\section*{Which molar mass controls reptation-limited dissolution?}

\subsection*{Question}

I am modelling a film of entangled poly(butene-1-sulfone) that dissolves in a ketone developer. My estimate lets a chain leave the gel surface by moving its own radius of gyration $R_g$ in one reptation time $t_{\mathrm{rep}}$. With $R_g\propto M^{1/2}$ and $t_{\mathrm{rep}}\propto M^3$ at fixed surface composition, the rate is $R\propto M^{-5/2}$.

This derivation gives every chain the same molar mass $M$, but my film contains a distribution. Where exactly does the single mass enter? Which average should replace it, and how much does the rate change?

\subsection*{Answer}

The single mass enters when one ratio $R_g/t_{\mathrm{rep}}$ is used at every depth. For a distribution, the quantity to average is the time per unit depth, $1/R$, weighted by mass fraction. If you insert the mass-average molar mass $M_w$ into your formula, the first correction is

\begin{equation}
\frac{1}{R}=\frac{1}{R_0(M_w)}\left[1+\frac{15}{8}\left(\frac{M_z}{M_w}-1\right)+\dots\right],
\end{equation}

where $R_0(M)$ is your single-mass rate and $M_z$ is the next higher average, defined below. For a model film with an assumed $M_w/M_n=2$ and a Schulz distribution, the full average multiplies the dissolution time by 2.06.

\subsubsection*{The single-mass rate}

Take a chain of $N$ segments, each with length $b$ and friction coefficient $\zeta$, in a tube of step length $a$. The chain is ideal, so $R_g=b\sqrt{N/6}$. The tube is a random walk with the same mean-square end-to-end distance as the chain, which gives it the contour length $L=Nb^2/a$. Motion along the tube has the diffusion coefficient $D_c=k_BT/(N\zeta)$.

I define $t_{\mathrm{rep}}$ as the decay time of the slowest diffusion mode on a length $L$ with absorbing ends. That mode is $\sin(\pi s/L)$, with $s$ the coordinate along the tube, and it decays at the rate $\pi^2D_c/L^2$. Hence

\begin{equation}
t_{\mathrm{rep}}=\frac{L^2}{\pi^2D_c}
=\frac{\zeta b^4}{\pi^2k_BTa^2}\,N^3 ,
\end{equation}

\begin{equation}
R_0=\frac{R_g}{t_{\mathrm{rep}}}
=\frac{\pi^2k_BTa^2}{\sqrt6\,\zeta b^3}\,N^{-5/2}.
\end{equation}

Fixed surface composition means that $\zeta$, $a$ and $b$ do not depend on $M$. Since $N\propto M$, your exponent follows. So far nothing has been said about the neighbours of the chain or about the chain beneath it. The single-mass assumption comes in at the next step, when this $R_0$ is taken as the speed of the whole surface.

\subsubsection*{Dropping the single mass}

Let $w(M)\,dM$ be the mass fraction of polymer with molar mass between $M$ and $M+dM$, with $\int w\,dM=1$. I keep the other premises:

\begin{itemize}
\item Each chain has the $R_g(M)$ and $t_{\mathrm{rep}}(M)$ found above, whatever the masses of its neighbours.
\item All chains have the same density in the gel, so mass fractions are also fractions of the polymer volume.
\item Along a line normal to the surface, a chain occupies a height $R_g$. Its clock starts when the surface reaches it, and it leaves after $t_{\mathrm{rep}}$.
\end{itemize}

All lengths are measured in the gel. Now follow one such line through a depth $H$. Chains in the interval $dM$ occupy a length $Hw\,dM$ of it on average, so the line meets $Hw\,dM/R_g(M)$ of them. Each costs a time $t_{\mathrm{rep}}(M)$. The chains on the line leave one after another, so their times add:

\begin{equation}
\langle T\rangle
=H\int \frac{t_{\mathrm{rep}}(M)}{R_g(M)}\,w(M)\,dM
=H\int\frac{w(M)}{R_0(M)}\,dM .
\end{equation}

Define the rate of the film as $R=H/\langle T\rangle$. With $x=M/M_w$ and $p(x)=M_w\,w(M_wx)$, this becomes

\begin{equation}
R=\frac{R_0(M_w)}{Q},\qquad
Q=\int_0^\infty x^{5/2}\,p(x)\,dx .
\end{equation}

The factor $Q$ carries the whole effect of the distribution. Its sign can be settled at once. The function $x^{5/2}$ is convex and the mean of $x$ is 1, so Jensen's inequality gives $Q\ge1$. At a given $M_w$, a spread of masses therefore slows the dissolution.

\subsubsection*{The first correction}

The averages needed are

\begin{equation}
M_w=\int Mw\,dM,\qquad
\frac1{M_n}=\int\frac{w}{M}\,dM,\qquad
M_z=\frac{1}{M_w}\int M^2w\,dM .
\end{equation}

The variance of $x$ is then $v=M_z/M_w-1$. Expand about $x=1$:

\begin{equation}
x^{5/2}=1+\frac52(x-1)+\frac{15}{8}(x-1)^2+\dots
\end{equation}

The linear term averages to zero because $M_w$ is the mean of $M$ under $w$. The quadratic term leaves

\begin{equation}
Q=1+\frac{15}{8}\,v+\dots
\end{equation}

For a distribution of fixed, bounded shape whose width $\sigma$ shrinks, $v$ is of order $\sigma^2$ and the remainder is of order $\sigma^3$.

The same result can be stated as an effective mass $M_*$, the mass of a uniform film that dissolves at the same rate. Setting $R_0(M_*)=R$ gives

\begin{equation}
M_*=M_w\,Q^{2/5}=M_w\left(1+\frac34\,v+\dots\right).
\end{equation}

Since $M_z=M_w(1+v)$, the effective mass lies, to first order, three quarters of the way from $M_w$ to $M_z$.

\subsubsection*{Size in the model film}

For a film of your kind I assume a Schulz distribution with shape parameter $k$:

\begin{equation}
p(x)=\frac{(k+1)^{k+1}}{\Gamma(k+1)}\,x^k e^{-(k+1)x}.
\end{equation}

Its moments give $M_w/M_n=1+1/k$ and $v=1/(k+1)$. The dissolution integral is a gamma function:

\begin{equation}
Q=\frac{\Gamma(k+7/2)}{\Gamma(k+1)\,(k+1)^{5/2}} .
\end{equation}

For large $k$ this tends to $1+15/[8(k+1)]$, which is the first correction again. The table compares the two for several widths.

\begin{center}
\begin{tabular}{cccc}
$M_w/M_n$ & $M_z/M_w$ & $1+15v/8$ & $Q$ \\
\hline
1.05 & 1.048 & 1.089 & 1.090 \\
1.20 & 1.167 & 1.312 & 1.326 \\
1.50 & 1.333 & 1.625 & 1.679 \\
2.00 & 1.500 & 1.938 & 2.056
\end{tabular}
\end{center}

The last row is the model film with $M_w/M_n=2$. There the first correction supplies 88.8 percent of the full increase $Q-1$. The rate falls to 48.6 percent of $R_0(M_w)$, and the effective mass is $M_*=1.33\,M_w$.

To see this in seconds, assume that a chain of mass $M_w$ has $R_g=20$ nm and $t_{\mathrm{rep}}=4$ s in the gel. Your formula then gives 5 nm/s, while the distribution gives 2.43 nm/s. A gel layer 500 nm thick takes 100 s in the first case and 206 s in the second. These times belong to the model, since they rest on the assumed parameters.

One caution about the algebra: expand $1/R$, not $R$. Truncating the rate itself as $R_0(1-15v/8)$ would leave 6.25 percent of $R_0(M_w)$ in this film, instead of the 48.6 percent given by the full integral.

\subsubsection*{Where the time goes}

The factor $x^{5/2}$ gives long chains a weight well above their mass fraction. Chains heavier than $2M_w$ make up the mass fraction

\begin{equation}
f_m=\frac{\Gamma\bigl(k+1,\,2(k+1)\bigr)}{\Gamma(k+1)}
\end{equation}

and take the fraction

\begin{equation}
f_t=\frac{\Gamma\bigl(k+7/2,\,2(k+1)\bigr)}{\Gamma(k+7/2)}
\end{equation}

of the dissolution time, where $\Gamma(q,y)=\int_y^\infty u^{q-1}e^{-u}\,du$. In the model film, 9.16 percent of the mass takes 53.4 percent of the time.

The dissolution time is shifted towards heavier chains than the mass, with its peak at 1.75$\,M_w$ instead of 0.50$\,M_w$. The curves show the mass distribution $p(x)$ and the time distribution $x^{5/2}p(x)/Q$ for the Schulz film with $M_w/M_n=2$, each with unit total area. To the right of the line at $2M_w$, the areas under them are $f_m$ and $f_t$.

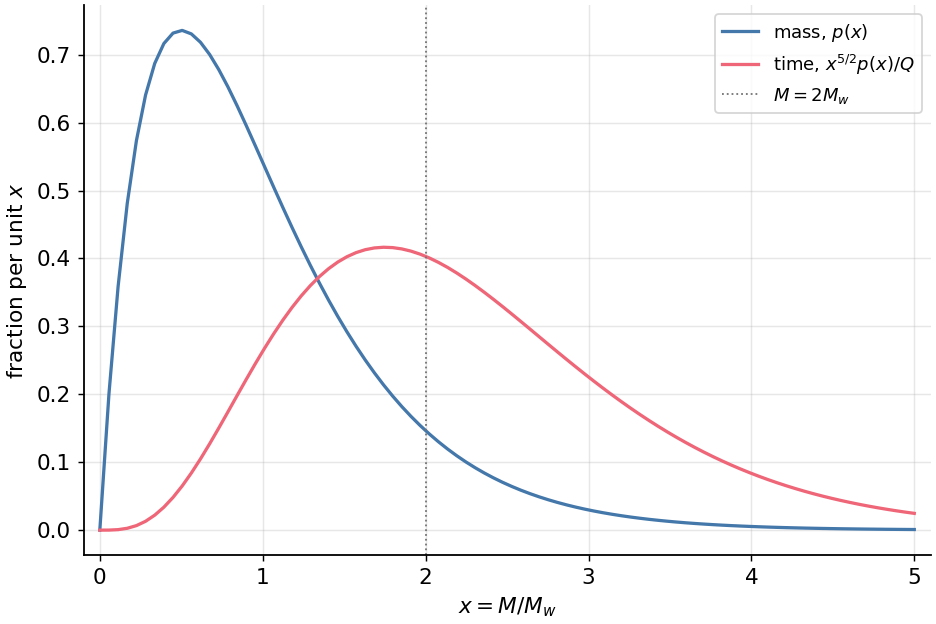

This also shows why $M_w/M_n$ alone does not determine the correction. Replace the Schulz form by a log-normal $w(M)$ with the same $M_w/M_n$. If $\ln M$ has variance $s^2$, then $M_w/M_n=M_z/M_w=e^{s^2}$, and the Gaussian integral gives

\begin{equation}
Q=e^{15s^2/8}=\left(\frac{M_w}{M_n}\right)^{15/8}.
\end{equation}

At $M_w/M_n=2$ this is 3.67, larger than the Schulz value of 2.06. The log-normal film has the larger $M_z/M_w$, and the first correction already registers that difference.

\subsubsection*{Does the exponent survive?}

It does if you compare films whose distributions have the same shape in $M/M_w$. Then $Q$ is one constant for the whole series, and $R\propto M_w^{-5/2}$ still holds with a smaller prefactor.

It changes between two films $A$ and $B$ if they differ in $Q$ as well as in $M_w$. From their rates you would extract the apparent exponent

\begin{equation}
\frac{\ln(R_B/R_A)}{\ln(M_{w,B}/M_{w,A})}
=-\frac52-\frac{\ln(Q_B/Q_A)}{\ln(M_{w,B}/M_{w,A})}.
\end{equation}

Suppose both films have Schulz distributions, $B$ has twice the $M_w$ of $A$, and $M_w/M_n$ rises from 1.50 in $A$ to 2.00 in $B$. The apparent exponent is then −2.79, although every single chain still obeys $R_0\propto M^{-5/2}$. To recover $-5/2$, plot $\ln R$ against $\ln M_*$ instead of $\ln M_w$.